Working notes: radial breathing of a thin cylindrical shell, and the two breathing modes of a double-wall tube

1. What I assume

I want the frequency at which a thin tube swells and shrinks uniformly. These are my premises.

(a) The wall is a two-dimensional elastic sheet with mass per area ρ, Young's modulus Y (force per length) and Poisson ratio ν, where Y > 0 and −1 < ν < 1. Its local elastic law is that of the flat sheet. Bending energy is left out.

(b) The flat lattice has a threefold rotation axis normal to the sheet, as the honeycomb lattice of graphene has.

(c) The tube is periodic along its axis and its axial period is held fixed. At rest it has radius R, diameter d = 2R and no tension.

(d) The motion is a uniform radial displacement u(t), positive outwards, and I keep the equations of motion to first order in u.

Frequencies ω are angular. For a wavenumber I write W = ω/(2πc), with c the speed of light.

2. Why the rolling direction drops out

Premise (a) uses only two elastic constants, so I first check that (b) permits this. The elastic energy per area is quadratic in the in-plane strains ε_xx, ε_yy and ε_xy. I combine them into

p = ε_xx + ε_yy,  q = ε_xx − ε_yy + 2i ε_xy.

When the axes are turned by an angle φ, p stays the same and q becomes exp(−2iφ) q. The possible quadratic terms are p², |q|², pq, q² and the complex conjugates of the last two.

Under the symmetry rotation φ = 2π/3, the term pq gains the phase exp(−4πi/3) and q² gains exp(−8πi/3). Neither phase is 1. The energy must not change under a symmetry rotation, so the coefficients of these terms and of their conjugates vanish. What remains is p² and |q|², and both are unchanged by a rotation through any angle.

The sheet is therefore elastically isotropic, and its two constants can be expressed through Y and ν. The angle between the lattice and the tube axis, which is the chiral angle, cannot enter the result.

3. Strain and tension

The circumference goes from 2πR to 2π(R + u), so the hoop strain is

ε_θ = [2π(R + u) − 2πR]/(2πR) = u/R.

The fixed axial period and the uniform motion give ε_z = 0, and there is no shear. With N_θ and N_z the tensions (force per length) around and along the tube, Hooke's law for the isotropic sheet reads

ε_θ = (N_θ − ν N_z)/Y,
ε_z = (N_z − ν N_θ)/Y.

Setting ε_z = 0 gives N_z = ν N_θ. I put this into the first line:

ε_θ = N_θ (1 − ν²)/Y,

N_θ = C ε_θ,  C = Y/(1 − ν²).

So the sheet resists hoop strain with C rather than Y, because the axial strain is blocked.

Both tensions are the same everywhere on the tube. The axial and tangential forces on any wall element therefore cancel, and a motion that starts purely radial stays purely radial.

4. The breathing frequency

Per unit length of tube the kinetic energy T and the elastic energy U are

T = ½ (2πRρ) (du/dt)²,
U = ½ (2πR) C (u/R)².

Lagrange's equation gives

2πRρ d²u/dt² = −2πR C u/R²,

and after division by 2πRρ

d²u/dt² = −[C/(ρR²)] u.

This is a harmonic oscillator with

ω = (1/R) √(C/ρ) = (1/R) √( Y/[ρ(1 − ν²)] ).

I check this with forces. A strip of wall that spans the angle dθ is pulled at its two edges by N_θ per unit length. The inward resultant is 2N_θ sin(dθ/2), which tends to N_θ dθ for small dθ. The strip has mass ρR dθ per unit length, so ρR d²u/dt² = −N_θ = −C u/R. That is the same equation.

5. The same result as a sound velocity

Take a flat piece of the sheet with displacement v(x,t) along x and no strain along y. The blocked transverse strain again gives the tension C ∂v/∂x, so

ρ ∂²v/∂t² = C ∂²v/∂x².

Longitudinal waves therefore travel at c_L = √(C/ρ), and the breathing frequency becomes

ω = c_L/R = 2c_L/d.

A flat-sheet wave whose wavelength is the circumference 2πR has wave vector 1/R and frequency c_L/R. The breathing mode has the frequency of that wave.

In wavenumbers W = c_L/(πc d). The product W d is thus a constant of the sheet, the same for every diameter and chiral angle under the premises above.

6. A rigid surrounding

Let a fixed surrounding pull the wall back with a force K_e u per area. This adds ½ (2πR) K_e u² to U, and the equation of motion becomes

d²u/dt² = −[C/(ρR²) + K_e/ρ] u.

With A = 2c_L this is

ω² = (A/d)² + K_e/ρ.

The two frequencies add in quadrature because the two restoring forces act on the same displacement and the same mass.

7. Two walls

In a double-wall tube the neighbour of each wall can move too. I label the inner wall 1 and the outer wall 2, with R₁ < R₂, and let both walls be made of the same sheet. The free frequencies are ω₁ = c_L/R₁ and ω₂ = c_L/R₂, so ω₁ > ω₂.

For the coupling I take an energy that is quadratic in the change of the gap, with no force between the walls at rest. Let K be the spring constant per area, referred to the mean radius R_m = (R₁ + R₂)/2. Per unit length of tube the coupling energy is

½ (2πR_m K) (u₂ − u₁)².

The walls then feel equal and opposite forces per unit length. The mass of wall i per unit length is 2πR_iρ, and dividing by it gives

d²u₁/dt² = −ω₁² u₁ + s₁ (u₂ − u₁),
d²u₂/dt² = −ω₂² u₂ − s₂ (u₂ − u₁),

s_i = K R_m/(ρR_i).

If I hold wall 2 still, wall 1 oscillates at a₁ = ω₁² + s₁. If I hold wall 1 still, wall 2 oscillates at a₂ = ω₂² + s₂. Here a₁ and a₂ are squared frequencies. They are the formula of section 6 with K_e = K R_m/R_i. Since R₁ < R₂, I have s₁ > s₂ and hence a₁ > a₂.

Now both walls move. With u₁ and u₂ proportional to cos ωt,

(a₁ − ω²) u₁ = s₁ u₂,
(a₂ − ω²) u₂ = s₂ u₁.

A nonzero solution requires (a₁ − ω²)(a₂ − ω²) = s₁s₂. The two roots are

ω₊² = a₁ + δ,  ω₋² = a₂ − δ,

δ = √( [(a₁ − a₂)/2]² + s₁s₂ ) − (a₁ − a₂)/2.

To confirm this I insert either root. Both lead to the condition δ(a₁ − a₂ + δ) = s₁s₂, and the stated δ is its positive solution.

The amplitude ratios follow from the same pair of equations:

upper mode: u₂/u₁ = (a₁ − ω₊²)/s₁ = −δ/s₁,
lower mode: u₁/u₂ = (a₂ − ω₋²)/s₂ = +δ/s₂.

In the upper mode the walls move against each other, and in the lower mode they move together.

8. Where the two frequencies must lie

Because δ > 0, the upper mode lies above the value for a clamped outer wall, and the lower mode lies below the value for a clamped inner wall.

The lower mode still lies above the free outer wall. The expression δ(a₁ − a₂ + δ) grows with δ, and at δ = s₂ it equals s₂(ω₁² − ω₂² + s₁), which exceeds s₁s₂. Hence δ < s₂, and ω₋² = ω₂² + s₂ − δ > ω₂².

There is also an upper bound. If both walls move by the same u, the coupling spring stores no energy, and the ratio of stiffness to mass is

2πC(1/R₁ + 1/R₂) / [2πρ(R₁ + R₂)] = c_L²/(R₁R₂) = ω₁ω₂.

By Rayleigh's principle the lowest squared frequency cannot exceed this value, so ω₋ ≤ √(ω₁ω₂). For K → ∞ the walls are locked together and ω₋ tends to this geometric mean.

9. Numbers for a model double-wall tube

All inputs here are assumed, so the results belong to the model. For the sheet I assume Y = 340 N/m, ν = 0.2 and ρ = 7.6 × 10⁻⁷ kg/m². For the tube I assume diameters of 0.8 nm and 1.5 nm and a coupling K = 10²⁰ N/m³.

The sheet gives C = 354 N/m and c_L = 21.6 km/s. The product W d is then 229 cm⁻¹ nm.

Wavenumbers of the inner wall:
free: 286.5 cm⁻¹
with the outer wall clamped: 295.7 cm⁻¹

Wavenumbers of the outer wall:
free: 152.8 cm⁻¹
with the inner wall clamped: 161.8 cm⁻¹

Wavenumbers of the coupled modes:
upper, walls moving against each other: 296.1 cm⁻¹
lower, walls moving together: 161.1 cm⁻¹

The coupling raises the upper mode by 9.6 cm⁻¹ above the free inner wall, and the lower mode by 8.3 cm⁻¹ above the free outer wall.

The amplitude ratios are u₂/u₁ = −0.046 in the upper mode and u₁/u₂ = 0.087 in the lower one. Each mode therefore has its larger amplitude on one wall: the upper mode on the inner wall, the lower mode on the outer wall. With a clamped neighbour, the coupling shifts ω² by s₁ for the inner wall and by s₂ for the outer wall. The motion of the neighbour adds δ to the shift in the upper mode and subtracts δ from the shift in the lower mode. In this model δ is less than a tenth of s₁ and of s₂.

The bounds of section 8 are drawn here for the model tube as K varies, with the sheet constants and the diameters of 0.8 nm and 1.5 nm held fixed. As K grows, the lower mode rises from near the free outer wall towards the geometric mean of the two free frequencies, while the value for a clamped inner wall crosses that mean and keeps rising. The upper mode lies close to the value for a clamped outer wall at weak coupling and moves further above it as K grows.

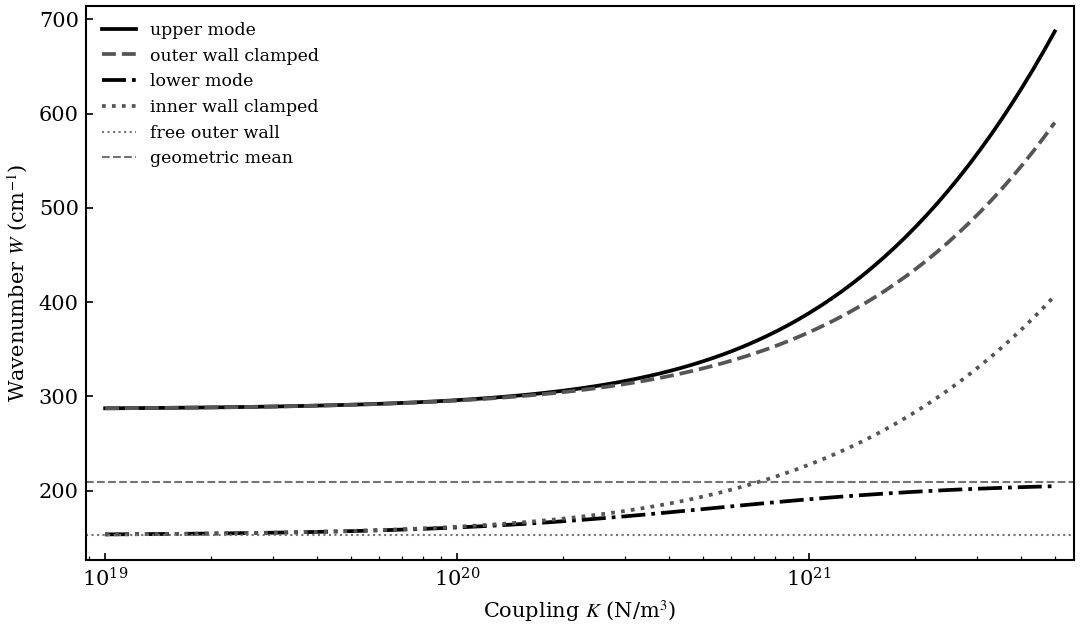

